# Appendix: Square-root advance of interstitials through irreversible carbon traps

## A.1 Premises and notation

A carbon-containing layer fills the region $x>0$, and self-interstitials enter it through the plane $x=0$, called the surface. All densities are numbers per unit volume. We write $C(x,t)$ for the density of mobile interstitials, $F(x,t)$ for the density of filled traps and $C_T$ for the total density of traps, so that $C_T-F$ is the density of unfilled traps. Fluxes are positive in the direction of increasing $x$. The model rests on four premises.

1. **Transport.** Interstitials move by Fick's law, $J=-D_I\,\partial C/\partial x$. The diffusivity $D_I$ is constant and does not depend on the filling of the traps. There is no drift.
2. **Traps.** The traps are carbon centres of uniform density $C_T$, immobile whether filled or unfilled. Each holds one interstitial, and a filled trap captures no more.
3. **Capture.** Capture is irreversible and proceeds at the rate $kC(C_T-F)$ per unit volume, with a constant coefficient $k$. The model has no other source or sink of interstitials inside the layer.
4. **Initial and boundary values.** At $t=0$ the layer has $C=0$ and $F=0$. For $t>0$ the surface density is held at the constant value $C(0,t)=C_s$. Over any finite time interval, $C$ and its gradient decay at large $x$ faster than any power of $1/x$.

The ratio of the two prescribed densities and a reference depth are defined by

$$
\varepsilon=\frac{C_s}{C_T},\qquad x_0(t)=\sqrt{\frac{2D_IC_s\,t}{C_T}} . \tag{A1}
$$

We shall show that the traps fill behind a front at a depth $x_f(t)$, and that $x_f/x_0\to1$ when capture is rapid and $\varepsilon\to0$. These two further conditions are imposed one at a time, in Sections A.3 and A.5.

Premises 1 to 3 give the balance equations

$$
\frac{\partial C}{\partial t}=D_I\frac{\partial^2C}{\partial x^2}-kC\,(C_T-F),\qquad
\frac{\partial F}{\partial t}=kC\,(C_T-F). \tag{A2}
$$

The same capture term appears in both, with opposite signs, because each event removes one mobile interstitial and fills one trap.

## A.2 Reduction to one equation

Define the exposure at depth $x$ as the time integral of the mobile density,

$$
w(x,t)=\int_0^t C(x,t')\,dt' .
$$

Since the traps do not move, the second of Eqs. (A2) is an ordinary differential equation at each depth. It can be written $\partial\ln(C_T-F)/\partial t=-kC$, and with $F=0$ at $t=0$ it integrates to

$$
F=C_T\left(1-e^{-kw}\right). \tag{A3}
$$

Hence $C_T-F$ is positive, and the first of Eqs. (A2) is a diffusion equation with a non-negative absorption coefficient. The maximum principle for such equations, with the data of premise 4, gives $0\le C\le C_s$. It follows that $w\ge0$ and $0\le F\le C_T$.

Adding the two Eqs. (A2) removes the capture term and leaves $\partial(C+F)/\partial t=D_I\,\partial^2C/\partial x^2$. We integrate this from $0$ to $t$, using $C+F=0$ at the start:

$$
D_I\frac{\partial^2w}{\partial x^2}=C+F,\qquad C=\frac{\partial w}{\partial t},\qquad w(0,t)=C_st . \tag{A4}
$$

With Eq. (A3) inserted, this is a closed equation for $w$. It has three consequences that hold for every $k$ and every $\varepsilon$.

First, the right-hand side is non-negative, so $w$ is convex in $x$. A non-negative convex function that vanishes at infinity cannot increase, so $\partial w/\partial x\le0$.

Second, integration over depth gives the dose $Q$, the number of interstitials per unit area that have entered the layer:

$$
Q(t)=\int_0^\infty(C+F)\,dx=-D_I\left.\frac{\partial w}{\partial x}\right|_{x=0}. \tag{A5}
$$

Third, we multiply Eq. (A4) by $x$ and integrate by parts. The left-hand side becomes $D_I\,[\,x\,\partial w/\partial x-w\,]_0^\infty=D_I\,w(0,t)$, because the terms at infinity vanish by premise 4. Therefore

$$
\int_0^\infty x\,(C+F)\,dx=D_IC_s\,t . \tag{A6}
$$

The first moment of all the interstitials in the layer, mobile and trapped, thus grows linearly in time at a rate independent of the capture coefficient.

## A.3 Rapid capture and the conditions at the front

Rapid capture means the limit $k\to\infty$ at fixed $x$ and $t$. We add the premise that $w$ tends to a limit which is smooth on either side of the edge of the region $w>0$, and that this edge moves smoothly for $t>0$.

Since $w$ does not increase with depth, the region $w>0$ is an interval $0\le x<x_f(t)$. Inside it $e^{-kw}\to0$, and Eq. (A3) gives $F=C_T$: the traps are saturated. The interval is finite, because the saturated traps contribute $C_Tx_f^2/2$ to the finite moment (A6). Beyond $x_f$ the exposure vanishes, so Eq. (A4) gives $C+F=0$, and both non-negative densities are zero. The edge $x_f$ is therefore a saturation front, at which $F$ drops from $C_T$ to zero.

By Eq. (A4), $D_I\,\partial^2w/\partial x^2$ lies between $0$ and $C_s+C_T$. This bound does not contain $k$, so $w$ and $\partial w/\partial x$ remain continuous in the limit. Both vanish ahead of the front, and consequently

$$
w\big(x_f(t),t\big)=0,\qquad \frac{\partial w}{\partial x}\big(x_f(t),t\big)=0 . \tag{A7}
$$

We differentiate these two identities along the path of the front, taking all derivatives on the saturated side and writing $\dot x_f=dx_f/dt$. The first gives $C+\dot x_f\,\partial w/\partial x=0$, which reduces to $C=0$ at the front by the second identity. The second gives $\partial C/\partial x+\dot x_f\,\partial^2w/\partial x^2=0$. In this relation $\partial^2w/\partial x^2=C_T/D_I$, by Eq. (A4) with $C=0$ and $F=C_T$.

Behind the front $F$ is constant, so the time derivative of Eq. (A4) is the diffusion equation without a sink. The problem has become

$$
\frac{\partial C}{\partial t}=D_I\frac{\partial^2C}{\partial x^2}\quad(0<x<x_f),\qquad C(0,t)=C_s,\qquad C(x_f,t)=0, \tag{A8}
$$

$$
C_T\,\dot x_f=-D_I\left.\frac{\partial C}{\partial x}\right|_{x=x_f},\qquad x_f(0)=0 . \tag{A9}
$$

Equation (A9) states that the interstitials arriving at the front in a time $dt$ fill the $C_T\,dx_f$ traps per unit area that the front passes in that time. Equations (A8) and (A9) form a one-phase Stefan problem.

## A.4 Similarity solution

Equations (A8) and (A9) are unchanged by the substitution $x\to bx$, $x_f\to bx_f$, $t\to b^2t$ for any $b>0$. We therefore seek a solution of the form

$$
C=C_s\,\phi(\eta),\qquad \eta=\frac{x}{2\sqrt{D_It}},\qquad x_f=2\lambda\sqrt{D_It}, \tag{A10}
$$

with a positive constant $\lambda$. The derivatives are $\partial C/\partial t=-C_s\eta\phi'/(2t)$ and $\partial^2C/\partial x^2=C_s\phi''/(4D_It)$, so the diffusion equation becomes $\phi''+2\eta\phi'=0$. One integration gives $\phi'\propto e^{-\eta^2}$. A second integration, with $\phi(0)=1$ and $\phi(\lambda)=0$, gives

$$
C=C_s\left[1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right],\qquad
\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-y^2}dy . \tag{A11}
$$

The flux behind the front and the speed of the front are then

$$
J=C_s\sqrt{\frac{D_I}{\pi t}}\;\frac{e^{-\eta^2}}{\operatorname{erf}\lambda},\qquad
\dot x_f=\lambda\sqrt{\frac{D_I}{t}} .
$$

Both are proportional to $t^{-1/2}$ at $\eta=\lambda$. Time therefore cancels from Eq. (A9), which becomes a condition on $\lambda$:

$$
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon . \tag{A12}
$$

Rescaling the integration variable in the error function by $\lambda$ puts this condition in the form

$$
2\lambda^2\int_0^1e^{\lambda^2(1-y^2)}\,dy=\varepsilon . \tag{A13}
$$

The left-hand side increases strictly and continuously from zero to infinity with $\lambda$, so there is one positive root for each $\varepsilon>0$. By the uniqueness theorem for the one-phase Stefan problem with a prescribed positive boundary value, Eqs. (A10) to (A12) are the solution of Eqs. (A8) and (A9). With rapid capture the front thus advances as $\sqrt t$ at every ratio of densities, and that ratio fixes the coefficient $\lambda$.

## A.5 Traps far denser than the mobile interstitials

The integral in Eq. (A13) is at least $1$, so $2\lambda^2\le\varepsilon$, and $\lambda$ is small when $C_T\gg C_s$. We expand the exponential and use $\int_0^1(1-y^2)\,dy=2/3$:

$$
\varepsilon=2\lambda^2+\tfrac43\lambda^4+O(\lambda^6).
$$

Inserting the first approximation $\lambda^2=\varepsilon/2$ in the quartic term inverts the series, with the result $2\lambda^2=\varepsilon-\varepsilon^2/3+O(\varepsilon^3)$. Equations (A1) and (A10) give $x_f^2/x_0^2=2\lambda^2/\varepsilon$, and taking the square root yields

$$
\boxed{\;x_f=\sqrt{\frac{2D_IC_s\,t}{C_T}}\;\left[1-\frac{\varepsilon}{6}+O(\varepsilon^2)\right]\;} \tag{A14}
$$

The leading term is the square-root law $x_f=x_0$.

The moment identity bounds the error of this law without an expansion. For the sharp front, Eq. (A6) reads

$$
\tfrac12C_Tx_f^2+\int_0^{x_f}xC\,dx=D_IC_s\,t .
$$

The error function is concave for positive argument, so the profile (A11) is convex and lies below its chord: $0\le C\le C_s(1-x/x_f)$. The remaining integral therefore lies between zero and $C_sx_f^2/6$. Dividing by $C_T/2$ gives $x_f^2\le x_0^2\le(1+\varepsilon/3)\,x_f^2$, or

$$
\frac{x_0}{\sqrt{1+\varepsilon/3}}\le x_f\le x_0 . \tag{A15}
$$

These inequalities hold for every $\varepsilon$. The front lags behind $x_0$ because the mobile interstitials carry part of the moment (A6).

Compared with the two bounds (A15), the exact front position from Eq. (A12) lies close to the lower one at small $\varepsilon$, where both follow $1-\varepsilon/6$. The plot shows the ratio $x_f/x_0$ for rapid capture, which depends on $\varepsilon$ alone. The front lags behind the square-root law $x_f=x_0$ by 12 per cent at $\varepsilon=1$ and by 44 per cent at $\varepsilon=10$, and the lag vanishes as $\varepsilon\to0$.

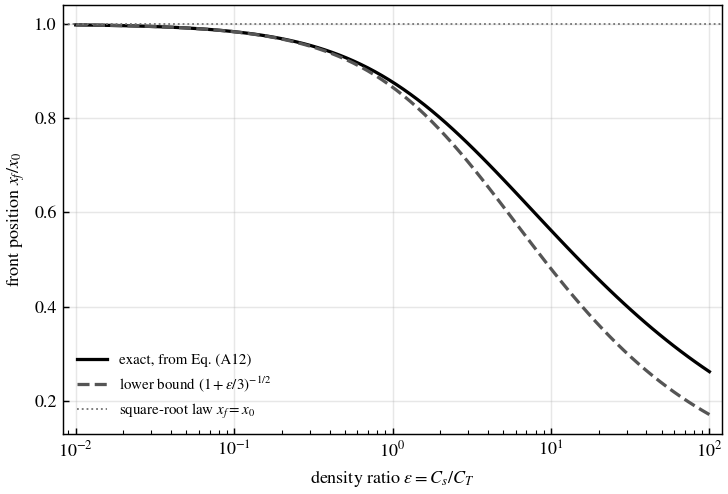

As $\varepsilon\to0$, both $\eta$ and $\lambda$ are small throughout the saturated zone, and $\operatorname{erf}\eta/\operatorname{erf}\lambda\to\eta/\lambda=x/x_f$. The profile becomes linear and the flux uniform:

$$
C=C_s\left(1-\frac{x}{x_f}\right),\qquad J=\frac{D_IC_s}{x_f}. \tag{A16}
$$

Equation (A9) then reads $C_T\dot x_f=D_IC_s/x_f$, which integrates to $x_f^2=2D_IC_st/C_T$, in agreement with Eq. (A14). The front slows down because each further trap is filled by an interstitial that has crossed the whole saturated zone, in which the gradient falls as $1/x_f$. In this limit $D_I$ and $C_s$ enter the front position through their product, so the motion of the front does not determine them separately.

## A.6 How rapid the capture must be

We return to finite $k$ and define a time and a length,

$$
\tau=\frac{1}{kC_s},\qquad \ell=\sqrt{\frac{D_I}{kC_T}},\qquad\text{so that}\qquad \frac{x_0^2}{\ell^2}=\frac{2t}{\tau}. \tag{A17}
$$

By Eq. (A3), the unfilled fraction of the traps at the surface decays as $e^{-t/\tau}$. The length $\ell$ is the diffusion length for the lifetime $1/(kC_T)$ of an interstitial among unfilled traps.

We multiply Eq. (A4) by $-\partial w/\partial x$, which is non-negative, and integrate from $x$ to infinity. The left-hand side gives $\tfrac12D_I(\partial w/\partial x)^2$. The term in $F$ becomes the integral of Eq. (A3) over the exposure from $0$ to $w$. The term in $C$ lies between $0$ and $C_sw$, because $0\le C\le C_s$. Thus

$$
\frac{D_I}{2}\left(\frac{\partial w}{\partial x}\right)^2=C_T\left[w-\frac{1-e^{-kw}}{k}\right]+\theta\,C_sw, \tag{A18}
$$

where $\theta(x,t)$ is a number between $0$ and $1$. At the surface $w=C_st$, and the gradient is given by Eq. (A5). Multiplying by $2D_I$ and dividing by $C_T^2x_0^2=2D_IC_sC_Tt$, we obtain

$$
\left(\frac{Q}{C_Tx_0}\right)^2=1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)+\theta\varepsilon . \tag{A19}
$$

The quantity $Q/C_T$ is the depth that the dose would saturate if it were all placed in traps next to the surface. Its square differs from $x_0^2$ by a fraction that lies between $-\tau/t$ and $+\varepsilon$. This bound follows from premises 1 to 4 without the limit of Section A.3. The square-root law therefore describes the dose when

$$
C_s\ll C_T\qquad\text{and}\qquad t\gg\tau , \tag{A20}
$$

and by Eq. (A17) the second condition is equivalent to $x_0^2\gg\ell^2$.

Equation (A18) also gives the shape of the front. With $u=kw$ the filled fraction is $F/C_T=1-e^{-u}$, and in the limit $\varepsilon\to0$ at fixed $u$ the equation becomes

$$
\ell\,\frac{\partial u}{\partial x}=-\sqrt{2\left(u-1+e^{-u}\right)} . \tag{A21}
$$

Time does not appear here, so the profile of filled traps moves inward without changing shape as the surface value $u=t/\tau$ rises. We define the front width $\Delta$ as the distance between the filled fractions $9/10$ and $1/10$, which correspond to $u=\ln10$ and $u=\ln(10/9)$. Both points lie inside the layer once $t>\tau\ln10$, and separation of variables gives

$$
\frac{\Delta}{\ell}=\int_{\ln(10/9)}^{\ln10}\frac{du}{\sqrt{2\left(u-1+e^{-u}\right)}} . \tag{A22}
$$

The integral equals 3.45. The width is constant while the depth grows, so $\Delta/x_0$ falls as $t^{-1/2}$.

## A.7 Breakthrough time of a spacer

Let the traps occupy a spacer $0<x<L$, with no source of interstitials behind it. With rapid capture no interstitial is present ahead of the front, so the half-space solution applies until the front reaches the far face. We define the breakthrough time $t_b$ by $x_f(t_b)=L$. Equation (A10) gives $t_b=L^2/(4\lambda^2D_I)$, and Eq. (A15) gives

$$
t_0\le t_b\le t_0\left(1+\frac{\varepsilon}{3}\right),\qquad t_0=\frac{C_TL^2}{2D_IC_s}. \tag{A23}
$$

For $C_T\gg C_s$ the breakthrough time is thus $t_0$, which exceeds the diffusion time $L^2/D_I$ by the factor $1/(2\varepsilon)$. It is proportional to the trap density and to the square of the thickness. At a fixed number of traps per unit area, $C_TL$, it is proportional to $L$.

At finite $k$ the front has a width, and we use instead the time $t_Q$ at which the half-space has taken up the capacity of the spacer, $Q=C_TL$. Inserting this dose in Eq. (A19) gives $t_0=(1+\theta\varepsilon)\,t_Q-\tau(1-e^{-t_Q/\tau})$. Since $\theta$ and $1-e^{-t_Q/\tau}$ both lie between $0$ and $1$,

$$
\frac{t_0}{1+\varepsilon}\le t_Q\le t_0+\tau,\qquad \frac{\tau}{t_0}=\frac{2\ell^2}{L^2}. \tag{A24}
$$

The two definitions give the same time $t_0$ when $\varepsilon\to0$ and $\ell/L\to0$.

## A.8 Numerical illustration

Consider a model carbon-rich spacer of thickness $L$ = 50 nm at constant temperature. The following four parameters are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Trap density $C_T$ | 1.0 × 10²⁰ cm⁻³ |
| Surface interstitial density $C_s$ | 1.0 × 10¹⁴ cm⁻³ |
| Interstitial diffusivity $D_I$ | 1.0 × 10⁻⁸ cm²/s |
| Capture coefficient $k$ | 5.0 × 10⁻¹⁵ cm³/s |

These values give $\varepsilon$ = 1.0 × 10⁻⁶, $\tau$ = 2.0 s and $\ell$ = 1.41 nm. By Eq. (A22) the front is 4.88 nm wide, about a tenth of the thickness. The spacer holds $C_TL$ = 5.0 × 10¹⁴ traps per cm².

Equation (A23) gives $t_0$ = 1250 s, compared with a diffusion time $L^2/D_I$ of 0.0025 s. Both conditions (A20) are met at $t_0$. The front passes the middle of the spacer at $t_0/4$, that is, after 312 s. When it reaches the far face, the flux (A16) has fallen to 2.0 × 10¹¹ cm⁻² s⁻¹.

By Eq. (A23), the storage of mobile interstitials delays the sharp front by at most $\varepsilon t_0/3$ = 4.2 × 10⁻⁴ s. By Eq. (A24), the time $t_Q$ at the assumed finite capture coefficient differs from $t_0$ by at most $\tau$, which is 0.16 per cent of $t_0$. The breakthrough time of the model spacer is therefore $t_b\approx C_TL^2/(2D_IC_s)$ = 1250 s, or 20.8 min.